\section*{Transit frequency with parasitic capacitance and series resistance}

The transit frequency measures how much gate charge must move to change the drain current. In a nanosheet transistor part of that charge sits on fringe capacitances, and the drain current passes through source and drain access resistances. The two effects combine in one delay formula, derived below in two ways and then applied to a model three-sheet silicon transistor.

\subsection*{Circuit, conventions and result}

The terminals are $G$, $S$ and $D$. The inner nodes $g$, $s$ and $d$ are the gate electrode and the two ends of the channel. A resistance $R_g$ joins $G$ to $g$, $R_s$ joins $S$ to $s$, and $R_d$ joins $D$ to $d$. Between the inner nodes lie

\begin{itemize}
\item a capacitance $C_{gs}$ from $g$ to $s$ and a capacitance $C_{gd}$ from $g$ to $d$, each the sum of its channel part and all fringe parts that end on the same two inner nodes;
\item a capacitance $C_{ds}$ from $d$ to $s$;
\item a current $g_m v_{gs}+g_{ds}v_{ds}$ from $d$ to $s$ through the channel, with $v_{gs}$ and $v_{ds}$ the small-signal voltages between inner nodes.
\end{itemize}

Fringe capacitance that ends on the outer terminals is treated in a separate section. Signals vary as $e^{j\omega t}$ with $\omega=2\pi f$, and terminal currents count as positive when they flow into the device. The premises are $g_m>0$, $g_{ds}\ge 0$, positive capacitances and non-negative resistances. All small-signal parameters belong to the bias at the inner nodes. Two abbreviations are used:
\begin{equation}
C=C_{gs}+C_{gd},\qquad R=R_s+R_d .
\label{eq:abbr}
\end{equation}

The short-circuit current gain $h_{21}=i_d/i_g$ is taken with the signal voltage between $D$ and $S$ equal to zero. Both derivations show that $|h_{21}|$ varies as $1/f$ at low frequency. The transit frequency is the point where this low-frequency line, extended upward, reaches one:
\begin{equation}
f_T=\lim_{f\to 0} f\,|h_{21}(f)| .
\label{eq:def}
\end{equation}

The result is
\begin{equation}
\frac{1}{2\pi f_T}=\frac{(C_{gs}+C_{gd})\left[1+(R_s+R_d)g_{ds}\right]}{g_m}+C_{gd}(R_s+R_d) .
\label{eq:result}
\end{equation}
The right-hand side is a time and is called $\tau$ below.

\subsection*{First derivation: two-port matrices}

\textbf{Step 1: the inner two-port.} Take $s$ as the reference node. The current into $g$ charges $C_{gs}$ and $C_{gd}$. The current into $d$ feeds the channel, $C_{gd}$ and $C_{ds}$. Hence
\begin{equation}
\begin{array}{l}
i_g=j\omega C\,v_{gs}-j\omega C_{gd}\,v_{ds},\\[4pt]
i_d=(g_m-j\omega C_{gd})\,v_{gs}+\left[g_{ds}+j\omega(C_{gd}+C_{ds})\right]v_{ds}.
\end{array}
\label{eq:Y}
\end{equation}
The four coefficients are the admittances $Y_{11}$, $Y_{12}$, $Y_{21}$ and $Y_{22}$, read row by row.

\textbf{Step 2: the determinant.} Let $\Delta=Y_{11}Y_{22}-Y_{12}Y_{21}$. The terms of first order in $\omega$ are $j\omega C g_{ds}$ and $j\omega C_{gd}g_m$. The terms of second order are $-\omega^2 C(C_{gd}+C_{ds})$ and $+\omega^2C_{gd}^2$. With
\begin{equation}
B=g_{ds}C+g_mC_{gd},\qquad K=C_{gs}C_{gd}+C_{gs}C_{ds}+C_{gd}C_{ds},
\label{eq:BK}
\end{equation}
the determinant becomes
\begin{equation}
\Delta=j\omega B-\omega^2K .
\label{eq:Delta}
\end{equation}
Since $B>0$, it is nonzero for $\omega>0$, and the matrix can be inverted.

\textbf{Step 3: the output loop.} Solving equation (\ref{eq:Y}) for the inner drain voltage gives
\begin{equation}
v_{ds}=\frac{-Y_{21}\,i_g+Y_{11}\,i_d}{\Delta} .
\label{eq:vds}
\end{equation}
The current leaving through $S$ is $i_g+i_d$. The voltage between $D$ and $S$ is therefore $v_{ds}+R_di_d+R_s(i_g+i_d)$, and the short circuit sets it to zero:
\begin{equation}
v_{ds}+R_s\,i_g+R\,i_d=0 .
\label{eq:short}
\end{equation}
The gate resistance does not occur in this loop, so it does not affect $h_{21}$ at any frequency in this circuit.

\textbf{Step 4: the current gain.} Insert equation (\ref{eq:vds}) into equation (\ref{eq:short}), multiply by $\Delta$ and collect the two currents:
\begin{equation}
h_{21}=\frac{Y_{21}-R_s\Delta}{Y_{11}+R\Delta} .
\label{eq:hY}
\end{equation}
With the admittances and equation (\ref{eq:Delta}) this reads
\begin{equation}
h_{21}=\frac{g_m-j\omega(C_{gd}+R_sB)+\omega^2R_sK}{j\omega(C+RB)-\omega^2RK} .
\label{eq:hfull}
\end{equation}

\textbf{Step 5: low frequency.} As $\omega\to0$ the numerator tends to $g_m$, and the denominator divided by $j\omega$ tends to $C+RB$. Therefore
\begin{equation}
\lim_{\omega\to0}\,j\omega h_{21}=\frac{g_m}{C+RB} .
\label{eq:limit}
\end{equation}
By equation (\ref{eq:def}) the left side has the magnitude $2\pi f_T$, so
\begin{equation}
\frac{1}{2\pi f_T}=\frac{C+R(g_{ds}C+g_mC_{gd})}{g_m}
=\frac{C(1+Rg_{ds})}{g_m}+C_{gd}R .
\label{eq:first}
\end{equation}
This is equation (\ref{eq:result}). The capacitance $C_{ds}$ enters through $K$, which has dropped out in the limit.

\subsection*{Second derivation: gate charge along the static characteristic}

This route inverts no admittance matrix. It compares two neighbouring static states of the transistor and asks how much charge the gate gained and how much the drain current rose.

\textbf{Step 1: charges and currents.} In a quasi-static transistor the channel current $I$, the gate charge $Q_G$ and the drain charge $Q_D$ are functions of the instantaneous inner voltages. The current into the gate is $dQ_G/dt$, and the current into the drain is $I+dQ_D/dt$. Let $u$ and $y$ be the small changes of the inner gate-source and drain-source voltages. The gate charge changes by $C_{gs}u$ on the source side and by $C_{gd}(u-y)$ on the drain side. With $q$ and $q_D$ for the changes of gate and drain charge,
\begin{equation}
q=Cu-C_{gd}\,y,\qquad i_g=j\omega q,\qquad i_d=g_mu+g_{ds}y+j\omega q_D .
\label{eq:charge}
\end{equation}
The charge $q_D$ is some linear combination of $u$ and $y$ with real coefficients, which need not be known.

\textbf{Step 2: why the static states suffice.} Drive the gate terminal with a small voltage $v$ relative to $S$, and hold the voltage between $D$ and $S$ constant. The two loops give
\begin{equation}
\begin{array}{l}
v=u+j\omega(R_g+R_s)q+R_si_d,\\[4pt]
0=y+j\omega R_sq+Ri_d .
\end{array}
\label{eq:loops}
\end{equation}
At $\omega=0$ these equations become $u=v-R_si_d$ and $y=-Ri_d$. Put into the static current $g_mu+g_{ds}y$, they yield
\begin{equation}
i_0=\frac{g_m\,v}{1+g_mR_s+g_{ds}R} ,
\label{eq:i0}
\end{equation}
where the index 0 marks the static value. The denominator is positive, so the linear system has a unique solution at $\omega=0$. Its coefficients are continuous in $\omega$, hence $u$, $y$, $q$ and $i_d$ tend to their static values as $\omega\to0$. The gain is $i_d/(j\omega q)$, and equation (\ref{eq:def}) turns into
\begin{equation}
\frac{1}{2\pi f_T}=\frac{q_0}{i_0}=\left(\frac{dQ_G}{dI_D}\right)_{V_{DS}} .
\label{eq:dQdI}
\end{equation}
The derivative is taken along the static characteristic at constant voltage $V_{DS}$ between the outer terminals.

\textbf{Step 3: voltages per unit of current.} When the drain current rises by $i_0$, the access resistances take up an additional voltage $Ri_0$. The inner drain-source voltage falls by the same amount:
\begin{equation}
y_0=-R\,i_0 .
\label{eq:y0}
\end{equation}
The gate must supply the current rise and also make up for the loss $g_{ds}Ri_0$ caused by this fall. From $i_0=g_mu_0-g_{ds}Ri_0$ follows
\begin{equation}
u_0=\frac{1+Rg_{ds}}{g_m}\,i_0 .
\label{eq:u0}
\end{equation}

\textbf{Step 4: charge per unit of current.} Equations (\ref{eq:y0}) and (\ref{eq:u0}) go into $q_0=Cu_0-C_{gd}y_0$:
\begin{equation}
\frac{q_0}{i_0}=\frac{C(1+Rg_{ds})}{g_m}+C_{gd}R .
\label{eq:second}
\end{equation}
With equation (\ref{eq:dQdI}) this is again equation (\ref{eq:result}).

The second route gives each term a meaning. The first term is the charge for the inner gate-source swing. The second arises because the inner drain moves down while the gate moves up, which puts the additional voltage $Ri_0$ across $C_{gd}$.

It also exposes a trap. Equation (\ref{eq:i0}) shows that $R_s$ lowers the transconductance seen at the terminals. Putting this lowered transconductance into $C/g_m$ would nevertheless be wrong. The factor $1+g_mR_s+g_{ds}R$ reduces $u_0$, $y_0$ and $i_0$ relative to $v$ in the same way, and it cancels in $q_0/i_0$.

\subsection*{What each route assumes}

\textbf{Both routes} assume a small signal at a fixed bias, a quasi-static channel, no static gate current, and three terminals that carry all the signal current. Both place the capacitances $C_{gs}$ and $C_{gd}$ between inner nodes, and both define $f_T$ by the low-frequency limit.

\textbf{The matrix route} assumes in addition a definite circuit for all frequencies considered. It needs $C_{ds}$, and it uses the same $C_{gd}$ for the gate's response to the drain and for the drain's response to the gate. In return it delivers equation (\ref{eq:hfull}), the gain at finite frequency within that circuit.

\textbf{The charge route} assumes that the gate charge and the static current are differentiable functions of the inner voltages. The drain charge may have any finite derivatives, so no equality between the two gate-drain responses is required; $C_{gd}$ then means $-\partial Q_G/\partial v_{ds}$ at fixed $v_{gs}$. The route delivers the low-frequency limit and no gain at finite frequency.

\subsection*{Fringe capacitance that ends on the outer terminals}

Part of the gate's fringe field can end on contact metal beyond the access resistance. Let $C_s^{o}$ join $G$ to $S$ and $C_d^{o}$ join $G$ to $D$. Since the signal voltage between $D$ and $S$ is zero, both carry the voltage $v$. They add the charge $(C_s^{o}+C_d^{o})v$ to the gate, and their contribution to the drain current vanishes with $\omega$. In the static limit $v=u_0+R_si_0$, so equation (\ref{eq:u0}) gives
\begin{equation}
\frac{1}{2\pi f_T}=\tau+(C_s^{o}+C_d^{o})\left[\frac{1+Rg_{ds}}{g_m}+R_s\right] .
\label{eq:outer}
\end{equation}

Compare this with the same capacitance placed between inner nodes. By equation (\ref{eq:result}), a source-side part $\delta C$ then costs $\delta C(1+Rg_{ds})/g_m$, and a drain-side part costs $\delta C[(1+Rg_{ds})/g_m+R]$. Moving $\delta C$ from the inner to the outer node thus changes the delay by
\begin{equation}
+\,\delta C\,R_s\ \mbox{ on the source side},\qquad
-\,\delta C\,R_d\ \mbox{ on the drain side}.
\label{eq:move}
\end{equation}
A capacitance extraction that reports one total per side must therefore also say on which side of the access resistance the field lines end.

\subsection*{A three-sheet model transistor}

The model has 3 identical silicon sheets in parallel. All of its parameters are assumed, and the results belong to this model. Each sheet has the assumed values in the table.

\begin{center}
\begin{tabular}{ll}
\hline
Assumed parameter per sheet & Value\\
\hline
transconductance & 0.12 mA/V\\
output conductance & 0.008 mA/V\\
channel part of $C_{gs}$ & 0.020 fF\\
channel part of $C_{gd}$ & 0.004 fF\\
access resistance, each side & 1800 $\Omega$\\
sheet width & 30 nm\\
height of the gate face at the inner spacer & 10 nm\\
inner spacer length & 6 nm\\
relative permittivity of the spacer & 5\\
\hline
\end{tabular}
\end{center}

One inner spacer per sheet and side separates the gate from the doped source or drain. With a uniform field across the spacer, its capacitance is
\begin{equation}
c_{sp}=\frac{\kappa\varepsilon_0 W H}{L_{sp}} ,
\label{eq:csp}
\end{equation}
where $\kappa$ is the relative permittivity, $W$ the sheet width, $H$ the height of the gate face and $L_{sp}$ the spacer length. The value is 0.00221 fF. The stack also has an assumed shared fringe capacitance of $F=$ 0.010 fF on each side, which ends on the inner nodes and is divided equally among the sheets.

Because the sheets are identical, corresponding inner nodes have equal voltages, and joining them changes no current. Conductances and sheet capacitances add, while access resistances combine in parallel. The complete device has $g_m=$ 0.360 mA/V, $g_{ds}=$ 0.0240 mA/V, $C_{gs}=$ 0.0766 fF, $C_{gd}=$ 0.0286 fF and $R_s=R_d=$ 600 $\Omega$. The delay splits into four parts.

\begin{center}
\begin{tabular}{ll}
\hline
Contribution to $\tau$ & Value in ps\\
\hline
channel capacitance divided by $g_m$ & 0.200\\
fringe capacitance divided by $g_m$ & 0.0924\\
$CRg_{ds}/g_m$ & 0.00842\\
$C_{gd}R$ & 0.0344\\
\hline
sum & 0.335\\
\hline
\end{tabular}
\end{center}

The transit frequency is $f_T=$ 475 GHz. Without any fringe part, and with the same inner bias, it would be 723 GHz. In this model the fringe capacitance divided by $g_m$ costs more delay than both resistance terms together.

A nodal solution of the complete circuit tests the formula. With an assumed gate resistance of 100 $\Omega$ and an assumed $C_{ds}$ of 0.02 fF, it gives $f|h_{21}|=$ 475 GHz at 0.1 GHz.

At $f=f_T$ equation (\ref{eq:hfull}) gives $|h_{21}|=$ 1.10, which is above one. At high frequency the same equation tends to the magnitude $R_s/(R_s+R_d)$, here one half. By continuity the gain of this circuit passes through one at some frequency above $f_T$. The extrapolated transit frequency and the actual unity crossing are thus different quantities.

The gain of the full circuit follows the extrapolated line at the low-frequency end, then rises above it, crosses one to the right of $f_T$ and levels off near one half. Plotted against frequency are $|h_{21}|$ from equation (\ref{eq:hfull}) and the line $f_T/f$, for the three-sheet model with $C_{ds}$ fixed at 0.02 fF and all other parameters as above.

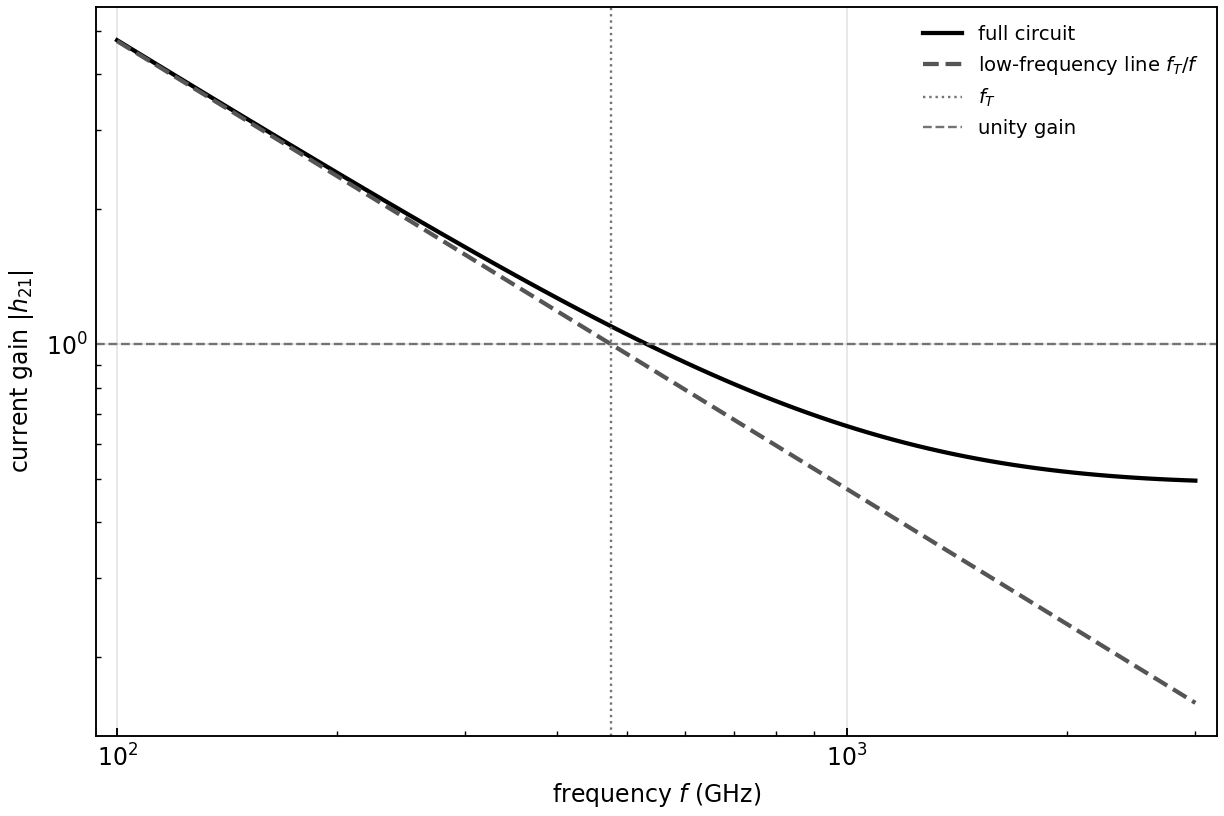

\subsection*{How the number of sheets enters}

Let $N$ be the number of sheets, and let lower-case symbols denote values per sheet: $g$ and $g_o$ for transconductance and output conductance, $c$ for the sum of both gate capacitances, $c_d$ for the gate-drain part, and $r$ for the sum of both access resistances. The capacitances $c$ and $c_d$ include the spacers. In the stack, $Rg_{ds}=rg_o$ does not depend on $N$, and equation (\ref{eq:result}) becomes
\begin{equation}
\tau=\frac{c(1+rg_o)}{g}+c_dr+\frac{F}{N}\left[\frac{2(1+rg_o)}{g}+r\right] .
\label{eq:N}
\end{equation}
Spacer capacitance is repeated with every sheet, so its delay stays. The shared fringe is spread over the current of all sheets, so its delay falls as $1/N$. With $F$ held fixed, the model gives 336 GHz for one sheet, 430 GHz for two and 475 GHz for three. For large $N$ the transit frequency tends to 598 GHz.

\subsection*{Two exercises}

\textbf{Exercise 1.} A spacer change removes 0.005 fF of fringe capacitance between inner nodes, on one side of the three-sheet model. Which side gains more?

\textbf{Solution.} On the source side the delay falls by $\delta C(1+Rg_{ds})/g_m$, which gives $f_T=$ 496 GHz. On the drain side it falls by a further $\delta C\,R$, which gives 505 GHz. The drain side gains more.

\textbf{Exercise 2.} The shared fringe $F$ on the source side is found to end on the contact metal outside $R_s$. What is the corrected transit frequency, and what follows if the drain side behaves likewise?

\textbf{Solution.} By equation (\ref{eq:move}) the delay rises by $FR_s$, and $f_T$ becomes 466 GHz. If the drain-side fringe also ends outside its resistance, the delay falls by $FR_d$. Since $R_s=R_d$ in the model, the two changes cancel and $f_T$ returns to 475 GHz.